Dear colleague,

In the line-of-sight model set out below, the Ti adhesion layer beside your Si mesa has half its open-field thickness at the foot of the wall, and it recovers over a distance proportional to the mesa's height. I give you the calculation as a worked problem.

## The problem

A long, isolated Si mesa of height $h$ = 100 nm has a flat top and vertical walls. You deposit Ti for $\tau$ = 50 s at an open-field rate $r_0$ = 0.1 nm/s, meaning the growth rate on an unobstructed horizontal surface. Your specification asks for at least $t_{\min}$ = 4 nm of Ti everywhere on the floor.

(a) Derive the growth rate on the floor at a distance $x$ from the foot of the wall.

(b) Find the thickness at the foot and at $x$ = 25, 50, 100, 200 and 500 nm.

(c) Find the distances at which the floor reaches the fractions 0.9 and 0.99 of the open-field thickness.

(d) Find the width of the strip that misses the specification, and the deposition time that removes it.

(e) Compare the Ti missing from the floor with the Ti collected by the wall.

I assume the following, and the results are those of this model.

1. The mesa is infinitely long, and no other feature stands on the floor.
2. The arriving flux is cosine-distributed. The intensity $I$, the number of atoms per unit time, solid angle and area normal to their path, is the same for all directions of arrival from above and is uniform over the wafer.
3. Atoms travel in straight lines near the mesa and have a sticking coefficient of one. They stay where they land, with no re-emission, resputtering or surface diffusion.
4. Each atom adds the same volume $v$ to the film on every surface. Thickness is measured along the local normal.
5. The flux is evaluated on the bare mesa, whose shape is held fixed during the deposition. The thicknesses are thus of first order in the deposited amount.

## (a) The rate on the floor

Let $z$ point upward and $y$ run along the mesa. The floor is $z=0$, $x>0$, and the wall occupies $x=0$, $0\le z\le h$. From a point on the floor, look back along the path of an arriving atom, in the direction

$$\mathbf n=(\cos\beta\sin\varphi,\ \sin\beta,\ \cos\beta\cos\varphi).$$

Here $\beta$ is the angle out of the cross-sectional $xz$ plane, and $\varphi$ is the angle within that plane, measured from the vertical and positive away from the wall. Both run from $-\pi/2$ to $\pi/2$. They are a latitude and a longitude about the $y$ axis, so the element of solid angle is $d\Omega=\cos\beta\,d\beta\,d\varphi$.

A horizontal surface receives $dJ=I\,n_z\,d\Omega$, where $n_z=\cos\beta\cos\varphi$ is the cosine of the angle of incidence. If the directions between $\varphi_1$ and $\varphi_2$ are open for every $\beta$, the flux is

$$J=I\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta\int_{\varphi_1}^{\varphi_2}\cos\varphi\,d\varphi=\frac{\pi I}{2}\,(\sin\varphi_2-\sin\varphi_1).\tag{1}$$

In the open field the limits are $\mp\pi/2$, which gives $J_0=\pi I$ and $r_0=vJ_0$. The units agree: a volume in nm³ times a flux in nm⁻² s⁻¹ is a rate in nm/s.

Beside the step, a line of sight with $\varphi<0$ meets the plane of the wall at the height $x/|\tan\varphi|$, whatever the value of $\beta$. It is blocked if that height is less than $h$. A line that clears the edge keeps rising and clears the top as well, so the width of the mesa drops out. The open range therefore has the limits

$$\varphi_1=-\arctan\frac{x}{h},\qquad \varphi_2=\frac{\pi}{2}.$$

Since $\sin\varphi_1=-x/\sqrt{x^2+h^2}$, equation (1) gives the local rate $r(x)=vJ(x)$ as a fraction of the open-field rate:

$$\boxed{f(x)=\frac{r(x)}{r_0}=\frac12\left[1+\frac{x}{\sqrt{x^2+h^2}}\right]}\tag{2}$$

Both $I$ and $v$ have cancelled, so no material constant of Ti or Si is needed. At the foot the wall hides half the sky, and $f(0)=1/2$. The slope

$$\frac{df}{dx}=\frac{h^2}{2\,(x^2+h^2)^{3/2}}$$

is positive, so the foot is the thinnest point of the floor, and $f$ rises toward one as $x\to\infty$.

## (b) The thickness profile

The open-field thickness is

$$t_0=r_0\tau=(0.1\ \text{nm/s})(50\ \text{s})=5\ \text{nm}.$$

The top of the mesa sees the whole sky and receives this thickness too. The deposited amount in premise 5, measured against the step, is $t_0/h$ = 0.050.

On the floor $t(x)=t_0f(x)$. At $x$ = 50 nm, for example, the upper edge of the wall lies at the distance $\sqrt{x^2+h^2}$ = 111.8 nm, and

$$t=\frac{5\ \text{nm}}{2}\left[1+\frac{50\ \text{nm}}{111.8\ \text{nm}}\right]=3.62\ \text{nm}.$$

The other positions follow in the same way.

| $x$ (nm) | $f$ | $t$ (nm) |
|---|---|---|
| 0 | 1/2 | 2.50 |
| 25 | 0.621 | 3.11 |
| 50 | 0.724 | 3.62 |
| 100 | 0.854 | 4.27 |
| 200 | 0.947 | 4.74 |
| 500 | 0.990 | 4.95 |

## (c) The reach of the shadow

To find where $f$ takes a value $p$ with $1/2\le p<1$, write equation (2) as $2p-1=x/\sqrt{x^2+h^2}$. Squaring and using $1-(2p-1)^2=4p(1-p)$ gives

$$x_p=h\,\frac{2p-1}{2\sqrt{p(1-p)}}.\tag{3}$$

The floor reaches the fraction 0.9 at 133 nm and the fraction 0.99 at 492 nm. These distances are 1.33 and 4.92 times the step height.

For the tail of the shadow, put $s=\sqrt{x^2+h^2}$. Because $s^2-x^2=h^2$ and $s>x$,

$$1-f=\frac{s-x}{2s}=\frac{h^2}{2s(s+x)}<\frac{h^2}{4x^2}.$$

The ratio of the deficit to this bound tends to one at large $x$, so the shadow fades as the inverse square of the distance. If you want to read $t_0$ on the floor with a relative shadowing error below $\varepsilon$, it suffices to measure at $x\ge h/(2\sqrt{\varepsilon})$. For $\varepsilon$ = 0.01 this distance is 500 nm.

## (d) Meeting the specification

The specification requires the fraction

$$p=\frac{t_{\min}}{t_0}=\frac{4\ \text{nm}}{5\ \text{nm}}=0.800.$$

By equation (3), the film is too thin in a strip of width 75 nm along the foot of the wall.

The strip vanishes when its thinnest point, the foot, reaches $t_{\min}$. With $f(0)=1/2$ this takes the time

$$\tau'=\frac{2t_{\min}}{r_0}=\frac{2\times4\ \text{nm}}{0.1\ \text{nm/s}}=80\ \text{s}.$$

The open field and the top of the mesa then carry 8 nm of Ti.

The distance $x$ from the foot of the wall is varied in the plot, which shows the floor thickness $t(x)$ for both deposition times at fixed $h$ = 100 nm and $r_0$ = 0.1 nm/s. After $\tau$ = 50 s the profile starts at 2.50 nm, crosses $t_{\min}$ at $x$ = 75 nm and levels off toward 5 nm. After $\tau'$ = 80 s the same profile is scaled up so that it starts exactly at $t_{\min}$, and the whole floor meets your specification.

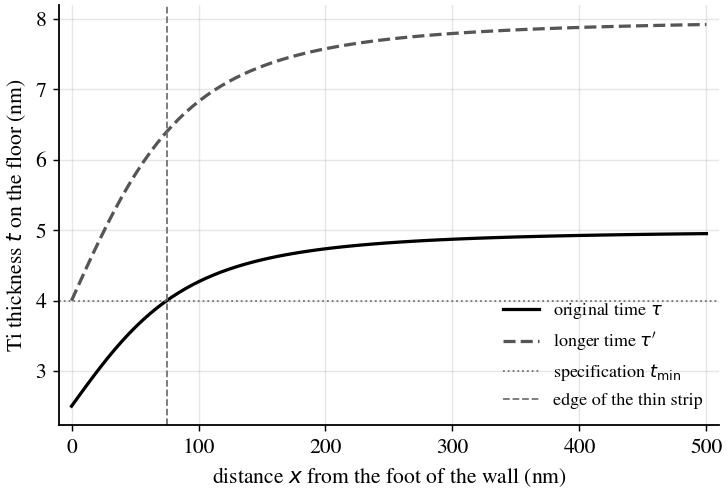

## (e) The missing Ti and the Ti on the wall

Return to the original deposition time $\tau$. The film volume missing from the floor between the foot and a distance $X$, per unit length of mesa, is the area

$$A(X)=t_0\int_0^X(1-f)\,dx=\frac{t_0}{2}\left[X+h-\sqrt{X^2+h^2}\right].\tag{4}$$

As $X\to\infty$, the difference $\sqrt{X^2+h^2}-X$ tends to zero, leaving

$$A_\infty=\frac{t_0h}{2}=\frac{(5\ \text{nm})(100\ \text{nm})}{2}=250\ \text{nm}^2.$$

Equation (4) places half of this deficit within $X=3h/4$ of the foot.

The wall has its normal along $+x$, so its projection factor is $n_x=\cos\beta\sin\varphi$. Every point on it sees the sky over $0<\varphi<\pi/2$, and by premise 3 nothing arrives from the floor. Its flux is

$$J_{\text{wall}}=I\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta\int_0^{\pi/2}\sin\varphi\,d\varphi=\frac{\pi I}{2}=\frac{J_0}{2}.$$

The wall thus carries a uniform film of thickness $t_0/2$ = 2.50 nm, whose cross-section is $t_0h/2$ = 250 nm². This equals $A_\infty$: the wall collects as much Ti as the floor loses. Since the wall grows at the same rate as the foot, the deposition of 80 s found in (d) brings your whole mesa, top, wall and floor, to at least 4 nm.

With best wishes from the theory side